# Orientation dependence of solid-phase epitaxial regrowth: the sine law

## 1. Statement and conventions

An amorphous layer lies on a crystal of the diamond structure and recrystallises from their common interface. The unit vector $\mathbf n$ is the normal of the macroscopic interface and points from the crystal into the amorphous layer. The regrowth velocity $v$ is the displacement of the macroscopic interface along $\mathbf n$ per unit time. Round brackets $(pqr)$ denote a plane of the cubic lattice, and braces $\{pqr\}$ denote the family of planes equivalent to it by symmetry. The angle $\theta$ is measured between $\mathbf n$ and the nearest $\{111\}$ normal.

The result to be derived is

$$
\frac{v(\theta)}{v_{100}}=\frac{\sin\theta}{\sin\theta_{100}},\qquad \cos\theta_{100}=\frac{1}{\sqrt3},
$$

where $v_{100}$ is the velocity of a (100) interface at the same temperature and $\theta_{100}$ = 54.74° is the angle between (100) and its nearest $\{111\}$ planes.

The premises are as follows.

1. **Terraces and ledges.** The interface consists of flat terraces joined by straight, parallel ledges. The terraces belong to the $\{111\}$ variant whose normal is nearest to $\mathbf n$. If several variants are equally near, any one of them may be taken. This description is applied to every orientation, including (100).
2. **Growth at ledges.** Atoms join the crystal at ledges. A terrace does not advance along its own normal, and no new ledges nucleate on it.
3. **Common ledge speed.** Every ledge moves along its terrace, perpendicular to its own line, at a speed $u(T)$. This speed depends on temperature and is independent of the height, spacing and direction of the ledge.
4. **Equal conditions.** The interfaces being compared have the same temperature, stress and impurity content. The crystal and the amorphous layer have the same density.

## 2. Geometry of the stepped interface

Let $\mathbf m$ be the unit normal of the terraces, on the same side as $\mathbf n$. For $\theta>0$, let $\mathbf t$ be the unit vector along the projection of $\mathbf n$ on the terrace plane. Then $\mathbf m\cdot\mathbf t=0$ and

$$
\mathbf n=\cos\theta\,\mathbf m+\sin\theta\,\mathbf t .
$$

Take first a regular train of ledges. Each has height $h$, measured along $\mathbf m$. Equivalent points on successive ledges are separated by a distance $\ell$ along $\mathbf t$. The crystal surface steps down in the direction $+\mathbf t$, so the vector from one ledge to the next is

$$
\mathbf d=\ell\,\mathbf t-h\,\mathbf m .
$$

The macroscopic plane contains the equivalent points of all ledges, so $\mathbf n\cdot\mathbf d=0$. Inserting the two expressions gives

$$
\ell\sin\theta-h\cos\theta=0
\quad\Longrightarrow\quad
\tan\theta=\frac{h}{\ell}.
$$

The distance between ledges measured along the macroscopic interface is $|\mathbf d|=\sqrt{\ell^2+h^2}=h/\sin\theta$. The number of ledges per unit length of interface, counted perpendicular to the ledge lines, is therefore

$$
\rho=\frac{\sin\theta}{h}.
$$

## 3. Velocity of the macroscopic interface

### Displacement of the plane

Amorphous material lies ahead of each ledge in the direction $+\mathbf t$, so growth moves the ledge in that direction. After a time $\tau$ the equivalent points are at

$$
\mathbf r_j(\tau)=\mathbf r_0+j\,\mathbf d+u\tau\,\mathbf t,
\qquad j=0,\pm1,\pm2,\ldots
$$

Projection on $\mathbf n$ gives

$$
\mathbf n\cdot\mathbf r_j(\tau)=\mathbf n\cdot\mathbf r_0+j\,\mathbf n\cdot\mathbf d+u\tau\,\mathbf n\cdot\mathbf t
=\mathbf n\cdot\mathbf r_0+u\tau\sin\theta ,
$$

because $\mathbf n\cdot\mathbf d=0$ and $\mathbf n\cdot\mathbf t=\sin\theta$. The right-hand side does not contain $j$. All ledges thus remain on one plane with normal $\mathbf n$, and this plane advances at

$$
v(\theta)=u\sin\theta .
$$

### Balance of crystallised volume

The same velocity follows from conservation of volume. Per unit length of its line, a ledge of height $h$ sweeps the volume $hu$ in unit time. The shape of its riser does not matter, since a rigid shift by $u\tau$ along the terrace sweeps a cross-section of area $hu\tau$. There are $\rho$ ledges per unit length of interface, so the crystallised volume per unit area and time is

$$
v=\rho\,h\,u=\frac{\sin\theta}{h}\,h\,u=u\sin\theta .
$$

The ledge height cancels: at a given tilt, higher ledges are correspondingly fewer.

### Irregular trains

The regular spacing can now be dropped. Let a repeating group contain $M$ ledges with heights $h_i$ and spacings $\ell_i$, and write $H=\sum_i h_i$ and $\Lambda=\sum_i\ell_i$. The vector across one group is $\Lambda\mathbf t-H\mathbf m$, so $\tan\theta=H/\Lambda$. The group occupies the length $\sqrt{\Lambda^2+H^2}$ of macroscopic interface. By premise 3 its ledges together sweep the volume $uH$ per unit ledge length and time. Hence

$$
v=\frac{uH}{\sqrt{\Lambda^2+H^2}}=u\sin\theta .
$$

The law therefore depends on the mean tilt and not on how the ledges are distributed within the group.

## 4. Elimination of the ledge speed

For (100) the unit normal is $(1,0,0)$, and a nearest terrace normal is $(1,1,1)/\sqrt3$. Their scalar product is $1/\sqrt3$, which gives

$$
\sin\theta_{100}=\sqrt{1-\frac13}=\sqrt{\frac23},
\qquad
v_{100}=u\sqrt{\frac23}.
$$

Division of $v(\theta)=u\sin\theta$ by this velocity removes $u$:

$$
\boxed{\;\frac{v(\theta)}{v_{100}}=\frac{\sin\theta}{\sin\theta_{100}}=\sqrt{\frac32}\,\sin\theta\;}
$$

The temperature enters both velocities through the same factor $u(T)$. Their ratio is consequently independent of temperature, and if $u$ follows an Arrhenius law, all orientations with $\theta>0$ share its activation energy.

## 5. The law in Miller indices

Consider the plane $(pqr)$ and write $N=p^2+q^2+r^2$. The $\{111\}$ normals are $(s_1,s_2,s_3)/\sqrt3$ with each $s_i=\pm1$. The nearest normal has the largest scalar product with $\mathbf n=(p,q,r)/\sqrt N$. That maximum is reached when each $s_i$ takes the sign of the corresponding index; for a zero index either sign serves. Therefore

$$
\cos\theta=\frac{|p|+|q|+|r|}{\sqrt{3N}} .
$$

The square of the numerator is $N+2\left(|pq|+|qr|+|rp|\right)$, so

$$
\sin^2\theta=1-\frac{N+2(|pq|+|qr|+|rp|)}{3N}
=\frac23\left[1-\frac{|pq|+|qr|+|rp|}{N}\right].
$$

Multiplication by $3/2$ and extraction of the root give

$$
\frac{v_{pqr}}{v_{100}}=\sqrt{1-\frac{|pq|+|qr|+|rp|}{p^2+q^2+r^2}} .
$$

Two bounds follow.

- **Upper bound.** The subtracted fraction is non-negative, so no orientation regrows faster than (100). The fraction vanishes when two of the three indices are zero, which is the $\{100\}$ family. This family alone attains the maximum.
- **Lower bound.** The expression under the root can be rewritten as
$$
\frac{(|p|-|q|)^2+(|q|-|r|)^2+(|r|-|p|)^2}{2N}.
$$
It vanishes if and only if $|p|=|q|=|r|$, which is the $\{111\}$ family.

For planes $(k11)$ with $k\ge1$, the sum of products is $2k+1$ and $N=k^2+2$. The numerator under the root becomes $k^2+2-2k-1=(k-1)^2$, and

$$
\frac{v_{k11}}{v_{100}}=\frac{k-1}{\sqrt{k^2+2}} .
$$

The following values are obtained from these formulas.

| Plane | $\theta$ (degrees) | $v/v_{100}$, closed form | $v/v_{100}$ |
|---|---|---|---|
| (100) | 54.74 | $1$ | 1 |
| (511) | 38.94 | $4/\sqrt{27}$ | 0.770 |
| (110) | 35.26 | $1/\sqrt2$ | 0.707 |
| (311) | 29.50 | $2/\sqrt{11}$ | 0.603 |
| (211) | 19.47 | $1/\sqrt6$ | 0.408 |
| (111) | 0 | $0$ | 0 |

## 6. Approach to {111}

As $\theta\to0$ at fixed ledge height, the spacing $\ell=h/\tan\theta$ grows without bound and the ledge density $\rho=\sin\theta/h$ tends to zero. The velocity vanishes with it. With $\theta$ in radians,

$$
\lim_{\theta\to0}\frac{1}{\theta}\,\frac{v(\theta)}{v_{100}}=\sqrt{\frac32}.
$$

The velocity therefore rises linearly with the tilt. Since $\theta$ is non-negative for a tilt in any direction, the slopes on opposite sides of $\{111\}$ have opposite signs, and the velocity has a cusp there.

The velocity drops to zero in a sharp cusp at (111). The curve shows $v/v_{100}$ from the sine law as $\mathbf n$ turns in one plane from (100), at the left edge, through (311) and (111) to (011), at the right edge. Beyond the cusp the ratio recovers only to 0.707, so (100) remains the fastest orientation.

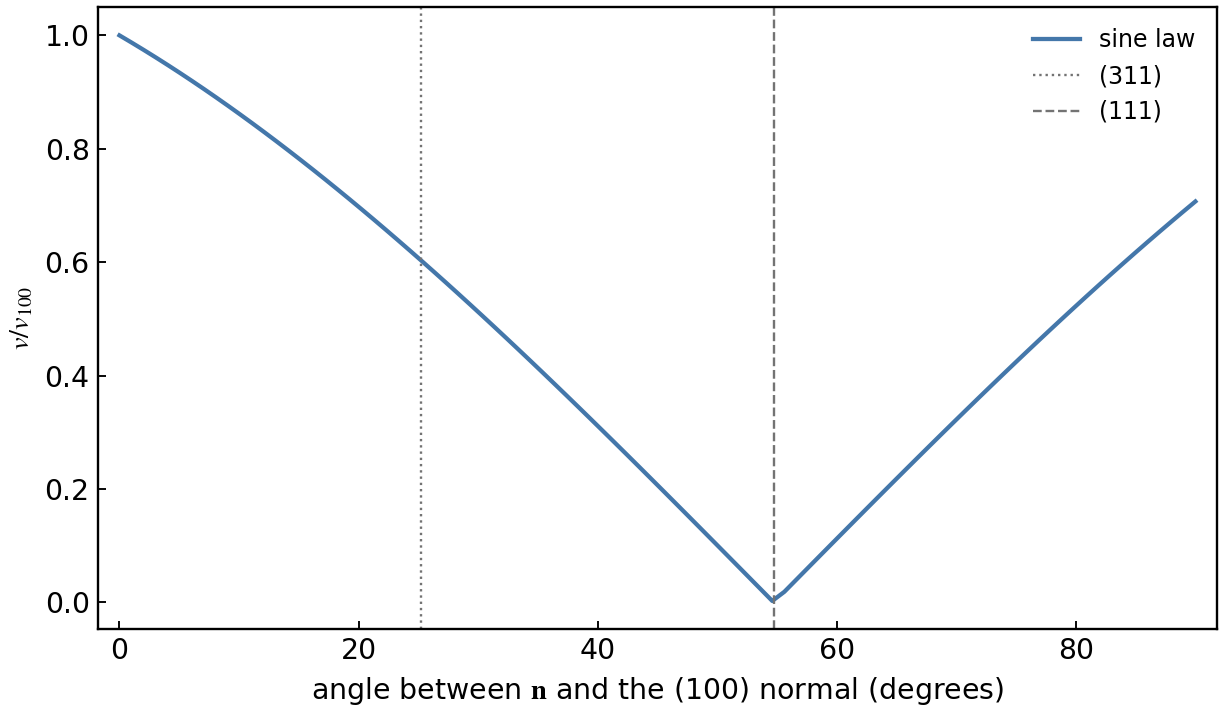

The zero at $\{111\}$ rests on premise 2. If nucleation on the terraces gave them an advance $w$ along $\mathbf m$ in addition to the ledge motion, the displacement rate of the equivalent points would be $u\mathbf t+w\mathbf m$. Its projection on $\mathbf n$ would be

$$
v=u\sin\theta+w\cos\theta ,
$$

which equals $w$ at $\theta=0$. Setting $w=0$ recovers the sine law.

## 7. Role of the ledge direction

Premise 3 assigns the same speed to ledges of every direction. The need for this assumption differs between orientations, as the projections of their normals on the (111) terrace show. For a vector $\mathbf g=(p,q,r)$ the projection is

$$
\mathbf g_\parallel=\mathbf g-\frac{p+q+r}{3}\,(1,1,1).
$$

For the three orientations of interest,

$$
(1,0,0)_\parallel=\tfrac13(2,-1,-1),\qquad
(3,1,1)_\parallel=\tfrac23(2,-1,-1),\qquad
(1,1,0)_\parallel=\tfrac13(1,1,-2).
$$

The first two projections are parallel. Ledges on (100) and (311) interfaces therefore run along the same line and advance in the same direction $\mathbf t$. The ratio $v_{311}/v_{100}=2/\sqrt{11}$ requires equal speeds for ledges of this one direction at the two spacings, and it makes no use of the speed in other directions.

The third projection encloses an angle of 60° with the first, because the scalar product of the corresponding unit vectors is $1/2$. The symmetry operations of the crystal that keep $(1,1,1)$ fixed are the permutations of the three coordinates. They turn $(2,-1,-1)$ into $(-1,2,-1)$ or $(-1,-1,2)$, but not into $(1,1,-2)$. Crystal symmetry thus does not enforce equal speeds for the two kinds of ledge. If their speeds are $u_{100}$ and $u_{110}$, the derivation of Section 3 applies to each separately and yields

$$
\frac{v_{110}}{v_{100}}=\frac{1}{\sqrt2}\,\frac{u_{110}}{u_{100}} .
$$

Premise 3 sets the last factor to one and gives the tabulated value.

## 8. Sensitivity to the cut of the wafer

The logarithmic derivative of the sine law is

$$
\frac{1}{v}\frac{dv}{d\theta}=\cot\theta .
$$

At (311), $\cos\theta=5/\sqrt{33}$ and $\sin\theta=\sqrt{8/33}$, so $\cot\theta=5/\sqrt8$ per radian. By Section 7 the normals of (111), (311) and (100) lie in one plane. In that plane, (311) lies between the other two. A small rotation $\delta$ of the cut from (311) towards (100) therefore increases $\theta$ by exactly $\delta$ and multiplies the velocity by

$$
\frac{\sin(\theta_{311}+\delta)}{\sin\theta_{311}}=\cos\delta+\frac{5}{\sqrt8}\sin\delta .
$$

## 9. Numerical illustration: Si (311) at 823 K

A silicon wafer cut to (311) carries an amorphous layer of uniform thickness $D$ = 100 nm and is annealed at $T$ = 823 K. The reference velocity is modelled by

$$
v_{100}=v_0\exp\!\left(-\frac{E}{k_{\mathrm B}T}\right),
$$

with an assumed prefactor $v_0$ = 4 × 10⁶ m/s and an assumed activation energy $E$ = 2.7 eV. The velocities and times below are results of this model.

**Velocities.** The reference velocity is $v_{100}$ = 0.117 nm/s. The ledge speed follows as $u=\sqrt{3/2}\,v_{100}$ = 0.143 nm/s. For (311) the tilt is $\theta_{311}$ = 29.50°, and

$$
v_{311}=\frac{2}{\sqrt{11}}\,v_{100},
$$

which gives $v_{311}$ = 0.0705 nm/s.

**Regrowth times.** At constant velocity the layer is consumed after $D/v$. This takes 23.6 min for (311) and 14.2 min for a (100) wafer with the same layer. The ratio of the times is $\sqrt{11}/2$ = 1.66. During the regrowth of the (311) layer each ledge travels $D/\sin\theta_{311}$ = 203 nm along its terrace.

**Equivalent temperature.** A (100) interface at a temperature $T'$ moves as fast as the (311) interface at $T$ if

$$
\exp\!\left[-\frac{E}{k_{\mathrm B}}\left(\frac1{T'}-\frac1T\right)\right]=\frac{2}{\sqrt{11}}
\quad\Longrightarrow\quad
\frac1{T'}=\frac1T+\frac{k_{\mathrm B}}{E}\ln\frac{\sqrt{11}}{2}.
$$

This gives $T'$ = 812.2 K, which is 10.8 K below the annealing temperature. In this model, the change of orientation from (100) to (311) slows regrowth as much as that reduction in temperature.

**Error of the cut.** If the wafer is rotated by 1° from (311) towards (100), the formula of Section 8 raises the velocity by 3.1 %. The regrowth time of the same layer then becomes 22.9 min.